Dear colleague,

A tilted wafer riding on slurry builds pressure as a wedge bearing does, but a soft pad yields to that pressure and flattens the wedge. At fixed tilt and fixed inlet gap the mean pressure then tends to a ceiling set by the pad stiffness, the tilt and the wafer length, with no viscosity and no speed in it. The six problems below derive this ceiling, the approach to it and the line along which the load acts, and then put in numbers for your soft poromeric pad under a 300 mm wafer.

These conventions hold throughout. The coordinate $x$ runs along the pad motion, from the leading edge of the wafer at $x=0$ to its trailing edge at $x=L$. The pad moves at speed $U>0$ and the wafer is at rest. The wafer is wide, so that nothing varies across the direction of motion. The pressure $p$ is counted from the ambient pressure, so $p(0)=p(L)=0$. A prime means $d/dx$. The slurry is Newtonian with viscosity $\mu$, incompressible and free of inertia, and the flow is steady.

\section*{Problem 1. How much slurry does the film carry?}

The local film thickness is $h(x)$, with a slope much smaller than one. Find the volume flux $q$ per unit width and the equation that $p$ obeys. Take the pad surface as sealed against seepage.

\textbf{Solution.} Let $z$ be the height above the pad surface. In a thin film the pressure does not depend on $z$, and the force balance along $x$ is $\mu\,\partial^2u/\partial z^2=p'$. The slurry sticks to both walls, so $u=U$ at $z=0$ and $u=0$ at $z=h$. Two integrations give
\begin{equation}
u(z)=U\left(1-\frac{z}{h}\right)-\frac{p'}{2\mu}\,z(h-z).
\end{equation}
The integral over the film thickness is
\begin{equation}
q=\int_0^h u\,dz=\frac{Uh}{2}-\frac{h^3p'}{12\mu}.
\end{equation}
The first term is the slurry dragged along by the pad, and the second is the flow driven by pressure.

The dented pad surface keeps a fixed shape in $x$ while the pad material passes through that shape. The surface therefore slides along itself, and no slurry crosses it. Hence $q$ is the same at every $x$, and $q'=0$ gives the Reynolds equation
\begin{equation}
\left(h^3p'\right)'=6\mu U\,h'.
\end{equation}

\section*{Problem 2. What does the soft pad add?}

The wafer face is flat and tilted, so that over an undeformed pad the gap would be $h_0-ax$ with $a>0$. The pad sinks locally by $p/K$, where $K$ is its stiffness per unit area (pressure per depth). It responds at once and without coupling between neighbouring spots. Both the gap drop $aL$ and the deflection $p/K$ are small compared with $h_0$. Find the linear equation for $p$.

\textbf{Solution.} A sinking pad opens the gap, so
\begin{equation}
h=h_0-ax+\frac{p}{K},\qquad h'=-a+\frac{p'}{K}.
\end{equation}
Since $p(0)=0$, $h_0$ is the true film thickness at the leading edge. To leading order in the two small ratios, $h^3$ on the left of the Reynolds equation becomes $h_0^3$. The slope $h'$ on the right has to stay as it is, because it drives the pressure. The result is
\begin{equation}
h_0^3p''=6\mu U\left(-a+\frac{p'}{K}\right).
\end{equation}
Define the length
\begin{equation}
\ell=\frac{h_0^3K}{6\mu U}.
\end{equation}
Then $6\mu U/h_0^3=K/\ell$, and the equation reads
\begin{equation}
p''-\frac{p'}{\ell}=-\frac{Ka}{\ell}.
\end{equation}
The length $\ell$ falls with speed and viscosity and grows with stiffness and with the cube of the gap. The ratio $s=L/\ell$ is the one dimensionless number left in the problem once $x$ is measured in $L$ and $p$ in $KaL$.

\section*{Problem 3. Where does the wedge survive?}

Solve for $p(x)$, show that the pressure is nowhere negative, and find the shape of the film.

\textbf{Solution.} A particular solution is $p=Kax$. The homogeneous equation is solved by a constant and by $e^{x/\ell}$. The conditions $p(0)=p(L)=0$ fix the two coefficients:
\begin{equation}
p(x)=Ka\left[x-L\,\varphi(x)\right],\qquad
\varphi(x)=\frac{e^{x/\ell}-1}{e^{L/\ell}-1}.
\end{equation}
The function $\varphi$ rises from 0 to 1 and is convex, so it lies on or below its chord $x/L$. Therefore
\begin{equation}
0\le p\le Kax\le KaL.
\end{equation}
The deflection $p/K$ thus never exceeds $aL$, and the single condition $aL\ll h_0$ covers both smallness premises of Problem 2.

Putting $p$ into the gap gives
\begin{equation}
h(x)=h_0-aL\,\varphi(x).
\end{equation}
Suppose now that $\ell\ll L$. At a distance $d=L-x$ from the trailing edge, with $x\gg\ell$, one has $\varphi\simeq e^{-d/\ell}$. A few lengths $\ell$ inside the trailing edge the film is then uniform at $h_0$: the pad has sunk by $ax$, which cancels the tilt. The whole drop $aL$ of the gap is squeezed into a strip of width of order $\ell$ at the trailing edge, where the pressure returns to ambient.

This also explains the slope $p'=Ka$ in the uniform part. There the pad surface has to run parallel to the wafer, and a pad of stiffness $K$ does so when the pressure rises by $Ka$ per unit length.

\section*{Problem 4. How does the mean pressure saturate?}

Find the mean pressure $\bar p$, show that it rises with speed at fixed $K$, $a$, $L$, $h_0$ and $\mu$, and give its limits for a rigid pad and for high speed.

\textbf{Solution.} Integrating $p(x)$ over the wafer and dividing by $L$ gives
\begin{equation}
\bar p=Ka\left[\frac L2-\ell+\frac{L}{e^{L/\ell}-1}\right]=KaL\,m(s),
\end{equation}
with
\begin{equation}
m(s)=\frac12-\frac1s+\frac1{e^s-1}=\frac12\left[\coth\frac s2-\frac2s\right].
\end{equation}
Its derivative is
\begin{equation}
\frac{dm}{ds}=\frac1{s^2}-\frac1{4\sinh^2(s/2)}>0,
\end{equation}
because $\sinh y>y$ for $y>0$. Since $s$ is proportional to $U$, the mean pressure rises with speed. Since $e^s-1>s$, it also stays below $KaL/2$ at every speed.

\emph{High speed.} As $U$ grows, $\ell\to0$ and
\begin{equation}
\bar p\to\frac{KaL}{2}.
\end{equation}
This is the mean of the ramp $Kax$. For $\ell\ll L$ the exponential term can be dropped against $\ell$, and the approach to the ceiling is
\begin{equation}
\bar p\simeq\frac{KaL}{2}-Ka\ell=\frac{KaL}{2}-\frac{K^2a\,h_0^3}{6\mu U}.
\end{equation}
A plot of $\bar p$ against $1/U$ is then a straight line. Its intercept gives $KaL/2$, and the size of its slope divided by the intercept gives $Kh_0^3/(3\mu L)$. Two readings suffice for the intercept. If $\bar p_1$ is taken at speed $U$ and $\bar p_2$ at $2U$, the terms in $1/U$ cancel in
\begin{equation}
2\bar p_2-\bar p_1\simeq\frac{KaL}{2}.
\end{equation}

\emph{Rigid pad.} Let $K\to\infty$ at fixed $U$. The term $p'/K$ drops out of the equation of Problem 2, which leaves $p''=-6\mu Ua/h_0^3$ and
\begin{equation}
p_{\rm rigid}=\frac{3\mu Ua}{h_0^3}\,x(L-x),\qquad
\bar p_{\rm rigid}=\frac{\mu UaL^2}{2h_0^3}.
\end{equation}
In terms of a finite $K$ this mean equals $KaL\,s/12$, which is the small-$s$ form of $KaL\,m(s)$. It grows in proportion to the speed and has no ceiling within the linear equation.

\section*{Problem 5. Where does the load act?}

Find the place and height of the pressure peak, and the line $x_c$ on which a single normal force has to press in order to balance the fluid pressure.

\textbf{Solution.} The slope $p'=Ka\left[1-s\,e^{x/\ell}/(e^s-1)\right]$ falls steadily with $x$, so it has one zero,
\begin{equation}
x_m=\ell\,\ln\frac{e^s-1}{s}.
\end{equation}
It lies on the wafer because $1<(e^s-1)/s<e^s$. There $L\varphi(x_m)=\ell-L/(e^s-1)$, and the peak pressure is
\begin{equation}
p_m=Ka\left[x_m-\ell+\frac{L}{e^s-1}\right].
\end{equation}

The moment of the pressure about the centre line, per unit width, is
\begin{equation}
M=\int_0^L\left(x-\frac L2\right)p\,dx .
\end{equation}
It follows from the differential equation without the explicit solution. Multiply the equation by $w=x(L-x)/2$ and integrate over the wafer. Both $w$ and $p$ vanish at the edges, $w''=-1$ and $w'=L/2-x$. Integration by parts gives
\begin{equation}
\int_0^L w\,p''dx=-\bar pL,\qquad \int_0^L w\,p'dx=M,\qquad \int_0^L w\,dx=\frac{L^3}{12}.
\end{equation}
Hence $-\bar pL-M/\ell=-KaL^3/(12\ell)$, or
\begin{equation}
M=\frac{KaL^3}{12}-\ell\,\bar pL .
\end{equation}
The balancing force per unit width is $\bar pL$, and its line of action follows from $M=\bar pL\,(x_c-L/2)$:
\begin{equation}
x_c-\frac L2=\frac{KaL^2}{12\,\bar p}-\ell .
\end{equation}
For a rigid pad the pressure is symmetric about the centre and $x_c=L/2$. In the saturated limit $\bar p\to KaL/2$ and $\ell\to0$, so $x_c-L/2\to L/6$. The force then acts at two thirds of the wafer length, as it must for a triangular pressure.

\section*{Problem 6. The soft pad under the 300 mm wafer}

Replace the round wafer by a wide strip of length $L=$ 300 mm. The pad is a model of a soft poromeric pad with an assumed stiffness $K=$ 1 kPa/$\mu$m and a sealed surface. The slurry has an assumed viscosity of 0.001 Pa\,s. The leading gap is an assumed 40 $\mu$m, and the gap of the tilted wafer over the undeformed pad drops by an assumed 2 $\mu$m from edge to edge. Find the mean pressure at pad speeds of 0.1, 1 and 2 m/s, and compare it with that of a rigid pad. For 1 m/s, find also the film shape, the peak and the line of action.

\textbf{Solution.} First check the premise. The ratio $aL/h_0$ is 0.050, and the tilt is $a=$ 6.67 × 10⁻⁶. By the film shape of Problem 3, $h$ lies between $h_0-aL$ and $h_0$, so $h^3$ lies at most 14.3 per cent below the value $h_0^3$ used in the linear equation.

The ceiling is $KaL/2=$ 1000 Pa. The formulas of Problems 2 and 4 give the following values.

\begin{center}
\begin{tabular}{cccc}
$U$ (m/s) & $\ell$ (mm) & $\bar p$, soft pad (Pa) & $\bar p$, rigid pad (Pa)\\
\hline
0.1 & 107 & 417 & 469\\
1 & 10.7 & 929 & 4690\\
2 & 5.33 & 964 & 9375
\end{tabular}
\end{center}

At 1 m/s the length $\ell$ is less than a twentieth of the wafer, and the mean pressure has reached 92.9 per cent of the ceiling. Doubling the speed from there raises it by 3.83 per cent, whereas the rigid-pad value doubles. The two-reading rule of Problem 4, applied to the last two rows, returns 1000 Pa, which is the ceiling.

How does the mean pressure on the soft pad part from the rigid-pad value as the speed rises? The plot shows $\bar p$ against $U$ for both pads on logarithmic axes, with $L=$ 300 mm, $K=$ 1 kPa/$\mu$m, $\mu=$ 0.001 Pa\,s, $h_0=$ 40 $\mu$m and $aL=$ 2 $\mu$m held fixed. The two curves run together at low speed; then the soft-pad curve bends over to the ceiling $KaL/2$, while the rigid-pad line keeps rising in proportion to $U$.

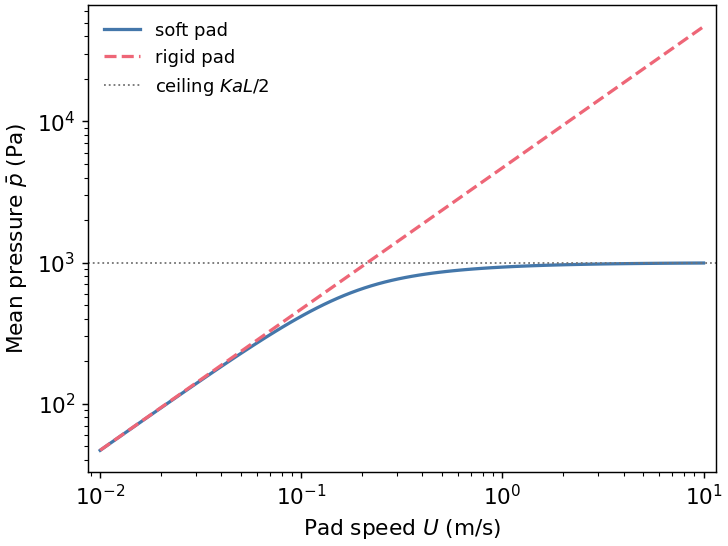

Half the ceiling is reached where $m(s)=1/4$. The root is $s=$ 3.59, and the corresponding speed is
\begin{equation}
U_{1/2}=\frac{s\,h_0^3K}{6\mu L},
\end{equation}
which comes to 0.128 m/s.

Now take the film at 1 m/s. At a distance of 50 mm from the trailing edge the tilt alone would have lowered the gap by 1.67 $\mu$m. With the pad deflection included, the film is thinner than $h_0$ by 0.0184 $\mu$m. The pad has taken up nearly all of the tilt there, and the wedge is confined to the trailing strip.

The pressure peaks at $x_m=$ 264 mm with $p_m=$ 1690 Pa, where the pad has sunk by 1.69 $\mu$m. The line of action lies 43.2 mm behind the wafer centre, towards the trailing edge, and its saturated limit $L/6$ is 50 mm. The moment about the centre line is 12.0 N\,m per metre of width. It pushes up the trailing end, where the gap of the tilted wafer is smaller, and so acts to reduce the tilt. A carrier that holds the tilt fixed has to supply the opposite moment.

The ceiling also limits the load that this model can carry. If the premise $aL\ll h_0$ is taken to mean $aL\le h_0/10$, then $\bar p<KaL/2$ gives
\begin{equation}
\bar p<\frac{Kh_0}{20},
\end{equation}
which is 2000 Pa for the assumed pad and gap. Within the stated premises, no increase of speed or viscosity at this gap lifts the mean pressure above that bound.